# Damping needed to prevent overshoot injection

A CMOS output that switches to its supply voltage through an inductive connection can carry its load above the supply rail. A p⁺ region tied to the load node then becomes forward biased against its n-well and injects holes into it. The p⁺ region, the n-well and the p-substrate form the pnp transistor of the parasitic pnpn path, so this injection is a trigger current for latch-up. The smallest damping ratio that keeps the junction off follows from the step response of a series RLC circuit.

## Premises and conventions

1. The driver is an ideal voltage step from 0 to $V_{DD}>0$ at $t=0$, in series with the on-resistance $R_{on}$ of the pull-up transistor. A series resistor $R_s\ge 0$ and an inductance $L$ connect the transistor's drain to the load. The total resistance is $R=R_{on}+R_s$. All elements are linear and constant.
2. The load is a constant capacitance $C$ to ground, which includes the capacitance of the junctions at the load node. The circuit has no other capacitance.
3. Before the step the circuit is at rest: the load voltage $v$ and the current $i$ from driver to load are both zero.
4. At the load node and at the drain, a p⁺ region sits in an n-well held at $V_{DD}$, and an n⁺ region sits in a p-substrate held at 0. The wells and the substrate have no internal voltage drop.
5. A junction carries no current at a forward bias up to $V_{on}>0$, and a positive current above it. The current is a nondecreasing function of bias with bounded slope.

The forward bias of the p⁺ junction at the load is the *excess*

$$x(t)=v(t)-V_{DD}.$$

A positive excess means overshoot. "No injection" means that no junction conducts at any $t\ge 0$, so that $x\le V_{on}$ is required throughout.

## The circuit equation

As long as no junction conducts, the whole current $i$ charges the capacitor, and Kirchhoff's voltage law around the loop gives

$$i=C\frac{dv}{dt},\qquad L\frac{di}{dt}+Ri+v=V_{DD}.$$

Since $V_{DD}$ is constant after the step, $dv/dt=dx/dt$. Substituting the first relation into the second and dividing by $LC$ gives

$$\ddot x+2\zeta\omega_0\dot x+\omega_0^2x=0,\qquad \omega_0=\frac{1}{\sqrt{LC}},\qquad \zeta=\frac R2\sqrt{\frac CL}.$$

The definition of $\zeta$ follows from $2\zeta\omega_0=R/L$. The state of rest before the step supplies the initial conditions. The capacitor voltage and the inductor current are continuous, hence

$$x(0)=-V_{DD},\qquad \dot x(0)=\frac{i(0)}{C}=0.$$

## Underdamped response

Let $0\le\zeta<1$. The trial function $e^{st}$ solves the equation if $s^2+2\zeta\omega_0s+\omega_0^2=0$, so that

$$s=-\alpha\pm j\omega_d,\qquad \alpha=\zeta\omega_0,\qquad \omega_d=\omega_0\sqrt{1-\zeta^2}.$$

The general real solution is $x=e^{-\alpha t}(A\cos\omega_dt+B\sin\omega_dt)$. The first initial condition gives $A=-V_{DD}$. The second gives $-\alpha A+\omega_dB=0$, hence $B=-V_{DD}\,\alpha/\omega_d$. Therefore

$$x(t)=-V_{DD}\,e^{-\alpha t}\left(\cos\omega_dt+\frac{\alpha}{\omega_d}\sin\omega_dt\right).$$

To find the extrema, differentiate:

$$\dot x=-V_{DD}e^{-\alpha t}\left[-\alpha\cos\omega_dt-\frac{\alpha^2}{\omega_d}\sin\omega_dt-\omega_d\sin\omega_dt+\alpha\cos\omega_dt\right].$$

The cosine terms cancel. With $\alpha^2+\omega_d^2=\omega_0^2$ the remainder is

$$\dot x(t)=V_{DD}\,\frac{\omega_0^2}{\omega_d}\,e^{-\alpha t}\sin\omega_dt.$$

The derivative vanishes at $t_n=n\pi/\omega_d$ with $n=0,1,2,\dots$. There the sine in $x$ is zero and the cosine is $(-1)^n$, so

$$x(t_n)=(-1)^{n+1}V_{DD}\,e^{-n\pi\alpha/\omega_d}.$$

The excess rises from $-V_{DD}$ at $t=0$ to its first maximum at $t_1=\pi/\omega_d$. Further maxima lie at odd $n$, and each is the preceding one multiplied by $e^{-2\pi\alpha/\omega_d}\le1$. No later maximum therefore exceeds the first, and the largest excess for all $t\ge0$ is

$$x_{\max}=x(t_1)=V_{DD}\exp\!\left(-\frac{\pi\zeta}{\sqrt{1-\zeta^2}}\right).$$

The minima lie at even $n$ and satisfy $x(t_n)\ge-V_{DD}$. Hence $v\ge0$ throughout, and the n⁺ junction at the load is never forward biased during the rising edge.

## Critical and overdamped response

At $\zeta=1$ the solution with the same initial conditions is

$$x(t)=-V_{DD}(1+\omega_0t)e^{-\omega_0t},$$

which is negative for every $t\ge0$.

For $\zeta>1$ the two roots are $-a$ and $-b$, with

$$a=\omega_0\left(\zeta-\sqrt{\zeta^2-1}\right),\qquad b=\omega_0\left(\zeta+\sqrt{\zeta^2-1}\right),\qquad 0<a<b.$$

The solution that meets the initial conditions is

$$x(t)=-V_{DD}\,\frac{b\,e^{-at}-a\,e^{-bt}}{b-a}.$$

At $t=0$ the fraction equals 1, and

$$\dot x(t)=V_{DD}\,\frac{ab}{b-a}\left(e^{-at}-e^{-bt}\right)$$

vanishes there, as required. Because $b>a$ and $e^{-at}\ge e^{-bt}$, the numerator $b\,e^{-at}-a\,e^{-bt}$ is positive and $x$ is negative for every $t\ge0$.

Thus a circuit with $\zeta\ge1$ has no overshoot, and the requirement $x\le V_{on}$ is met. In both cases $\dot x\ge0$, so the load voltage rises monotonically from 0 towards $V_{DD}$.

## The required damping ratio

Let $V_{DD}>V_{on}$ and define

$$\Lambda=\ln\frac{V_{DD}}{V_{on}}>0.$$

For $0\le\zeta<1$ the requirement $x_{\max}\le V_{on}$ reads

$$\exp\!\left(-\frac{\pi\zeta}{\sqrt{1-\zeta^2}}\right)\le\frac{V_{on}}{V_{DD}}.$$

The logarithm is an increasing function, so taking it preserves the inequality. Multiplication by $-1$ then reverses it:

$$\frac{\pi\zeta}{\sqrt{1-\zeta^2}}\ge\Lambda.$$

Both sides are nonnegative, so squaring gives an equivalent condition. Since $1-\zeta^2>0$, one may multiply by it:

$$\pi^2\zeta^2\ge\Lambda^2(1-\zeta^2)\quad\Longleftrightarrow\quad \zeta^2(\pi^2+\Lambda^2)\ge\Lambda^2.$$

With $\zeta\ge0$ the square root gives

$$\boxed{\;\zeta\ge\zeta_{\min}=\frac{\ln(V_{DD}/V_{on})}{\sqrt{\pi^2+\left[\ln(V_{DD}/V_{on})\right]^2}}\;}$$

Because $\zeta_{\min}<1$, every circuit with $\zeta\ge1$ satisfies this inequality too, in agreement with the absence of overshoot found for it. The boxed condition therefore covers all $\zeta\ge0$.

Equality makes the first peak touch $V_{on}$. A peak strictly below $V_{on}$ requires $\zeta>\zeta_{\min}$. If instead $V_{on}\ge V_{DD}$, then $x_{\max}\le V_{DD}\le V_{on}$ for any $\zeta\ge0$, and no damping is required.

The dependence on the voltage ratio follows from

$$\frac{d\zeta_{\min}}{d\Lambda}=\frac{\pi^2}{(\pi^2+\Lambda^2)^{3/2}}>0.$$

A larger supply step or a lower turn-on voltage raises the required damping. As $V_{on}$ approaches $V_{DD}$ from below, $\Lambda\to0$ and $\zeta_{\min}\to0$. This matches the lossless circuit, whose excess peaks at $V_{DD}$. As $V_{on}\to0$, $\Lambda\to\infty$ and $\zeta_{\min}\to1$, the boundary at which overshoot disappears.

## The junctions at the driver

The drain of the pull-up transistor is a p⁺ region in an n-well at $V_{DD}$, so it has to be checked as well. With no junction conducting, the drain voltage is $V_{DD}-R_{on}i$, and the forward bias of its junction is

$$y=-R_{on}i.$$

It is positive when current flows back from the load. For $\zeta\ge1$, $i=C\dot x\ge0$ and this does not happen.

For $0<\zeta<1$ the current is continuous, starts at zero, takes negative values and decays to zero. It therefore reaches its most negative value at some finite time $t_*>0$, where $di/dt=0$. The loop equation, written as $L\,di/dt+Ri+x=0$, then gives $-Ri(t_*)=x(t_*)$. Hence

$$y_{\max}=\frac{R_{on}}{R}\,x(t_*)\le\frac{R_{on}}{R}\,x_{\max}\le x_{\max}.$$

For $\zeta=0$ the resistance is zero and so is $y$. The bias at the drain thus never exceeds the largest bias at the load, and the boxed condition keeps the drain junction off as well.

The same argument covers the n⁺ junction at the drain. Where $i$ has its positive maximum, $Ri=-x\le V_{DD}$. The drain voltage $V_{DD}-R_{on}i$ therefore stays nonnegative, and that junction is not forward biased.

## Why the linear response decides the question

The waveform was calculated with all junctions off. Two cases show that this suffices.

**Sufficient damping, $\zeta\ge\zeta_{\min}$.** The linear waveform keeps every junction at a bias not above $V_{on}$. By premise 5 all junction currents are then zero, so the waveform also satisfies the equations of the complete circuit. That circuit has one solution. At the load, the junction current depends on $v$ with bounded slope. At the drain, the current of the p⁺ junction, $I(y)$, obeys

$$y+R_{on}I(y)=-R_{on}i.$$

The left side increases with a slope of at least 1, so $y$ is a single-valued function of $i$ with bounded slope. The n⁺ junction adds a further nondecreasing term to the left side and leaves this conclusion unchanged. The rates $\dot v$ and $di/dt$ are therefore Lipschitz functions of $v$ and $i$, and the Picard–Lindelöf theorem gives uniqueness. No injection occurs.

**Insufficient damping, $\zeta<\zeta_{\min}$.** The linear waveform passes $V_{on}$ at some time before $t_1$. Until then $i\ge0$, so the drain junction has no forward bias, and the complete circuit follows the linear waveform. At the crossing $\dot x>0$, so the bias at the load moves above $V_{on}$ and the junction there begins to conduct. Injection occurs.

Under the stated premises the condition is therefore both necessary and sufficient.

## The falling edge

Suppose the output has settled at $V_{DD}$ with zero current and then switches to 0 through a pull-down transistor. The source is now zero, and the load voltage obeys

$$\ddot v+2\zeta_f\omega_0\dot v+\omega_0^2v=0,\qquad v(0)=V_{DD},\qquad \dot v(0)=0,$$

where $\zeta_f$ contains the on-resistance of the pull-down transistor in place of $R_{on}$. This is the problem already solved, with $-v$ in place of $x$. The largest excursion below ground for $0\le\zeta_f<1$ is

$$(-v)_{\max}=V_{DD}\exp\!\left(-\frac{\pi\zeta_f}{\sqrt{1-\zeta_f^2}}\right).$$

The forward-biased junction is now the n⁺ region in the grounded p-substrate, which injects electrons. The same bound $\zeta_{\min}$ applies to $\zeta_f$, with the turn-on voltage of that junction. If the two transistors have different on-resistances, each edge has to meet its own condition.

## Resistance and inductance limits

Inserting $\zeta=(R/2)\sqrt{C/L}$ into $\zeta\ge\zeta_{\min}$ gives the smallest total resistance

$$R_{\min}=2\zeta_{\min}\sqrt{\frac LC}=\frac{2\Lambda}{\sqrt{\pi^2+\Lambda^2}}\sqrt{\frac LC}.$$

The series resistor must therefore satisfy $R_s\ge\max(0,\,R_{\min}-R_{on})$.

For a given total resistance, squaring the damping condition yields

$$\frac{R^2C}{4L}\ge\frac{\Lambda^2}{\pi^2+\Lambda^2}\quad\Longleftrightarrow\quad L\le L_{\max}=\frac{R^2C}{4}\left(1+\frac{\pi^2}{\Lambda^2}\right).$$

At fixed $R$ and $L$, a smaller load capacitance lowers $\zeta$. The damping condition must accordingly be checked at the smallest load that the output is to drive.

## Numerical illustration: a memory output

A model memory output switches from 0 to $V_{DD}=$ 3.3 V and drives $C=$ 20 pF. The connection has an assumed inductance $L=$ 8 nH, the pull-up transistor an assumed on-resistance $R_{on}=$ 12 Ω, and the junctions an assumed turn-on voltage $V_{on}=$ 0.6 V.

The logarithm of the voltage ratio is

$$\Lambda=\ln\frac{V_{DD}}{V_{on}}=1.70,$$

and the required damping ratio is

$$\zeta_{\min}=\frac{\Lambda}{\sqrt{\pi^2+\Lambda^2}}=0.477.$$

With $\sqrt{L/C}=$ 20 Ω, the total resistance must be at least $R_{\min}=$ 19.1 Ω. The transistor alone does not provide this, and the series resistor must be at least 7.08 Ω. An assumed design value of $R_s=$ 10 Ω meets the requirement.

The peak excess follows from the formula for $x_{\max}$. Its values refer to the linear waveform, with the junctions off:

| Case | $R$ (Ω) | $\zeta$ | $x_{\max}$ (V) |
|---|---|---|---|
| No series resistor | 12 | 0.300 | 1.23 |
| Smallest sufficient resistor | 19.1 | 0.477 | 0.600 |
| Chosen resistor | 22 | 0.550 | 0.417 |

Without the series resistor the linear waveform passes $V_{on}$, so the junction at the load turns on and injects. With the chosen resistor the peak stays below $V_{on}$. It occurs $t_1=\pi/\omega_d=$ 1.50 ns after the step, at a load voltage of 3.72 V. The bias of the drain junction is then at most $(R_{on}/R)\,x_{\max}=$ 0.227 V, so this junction stays off too.

The plot below shows the excess $x(t)$ of the linear waveform for the three cases in the table, with $V_{DD}=$ 3.3 V, $L=$ 8 nH and $C=$ 20 pF held fixed. The first peak rises above $V_{on}$ without the series resistor, just touches it with the smallest sufficient resistor, and stays below it with the chosen one.

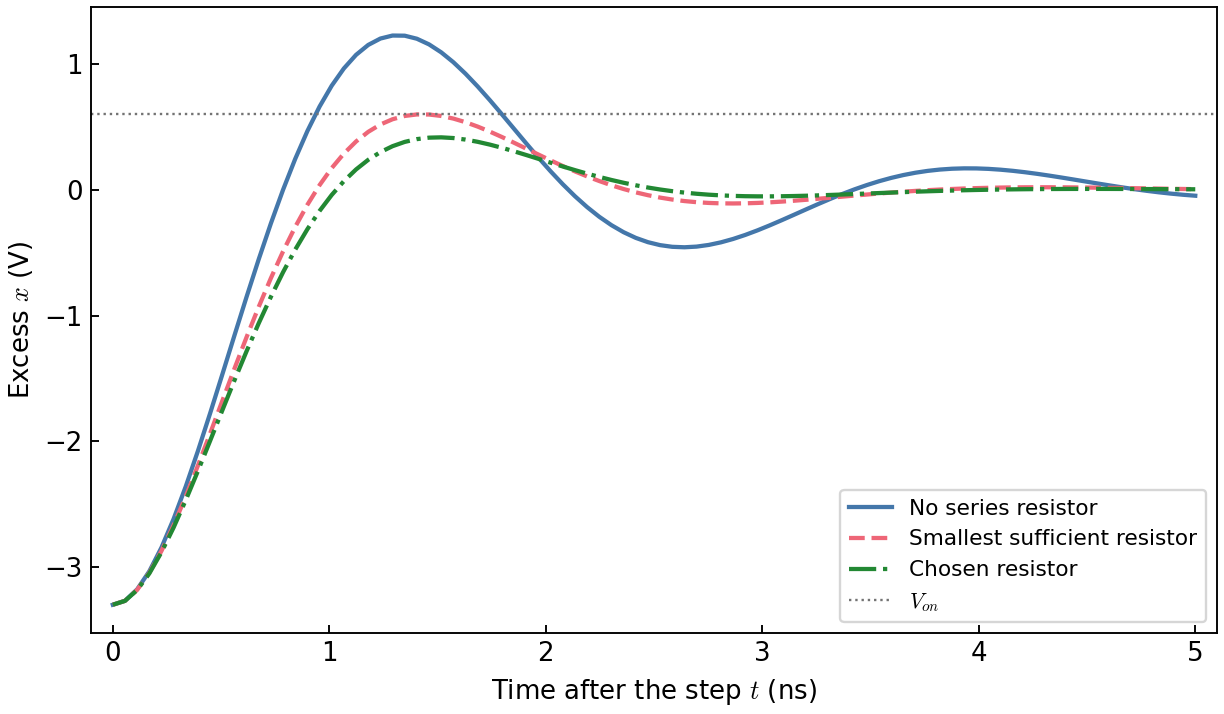

With the chosen resistor the largest permissible inductance is $L_{\max}=$ 10.6 nH, which exceeds the assumed value. The model output therefore meets the no-injection condition on its rising edge.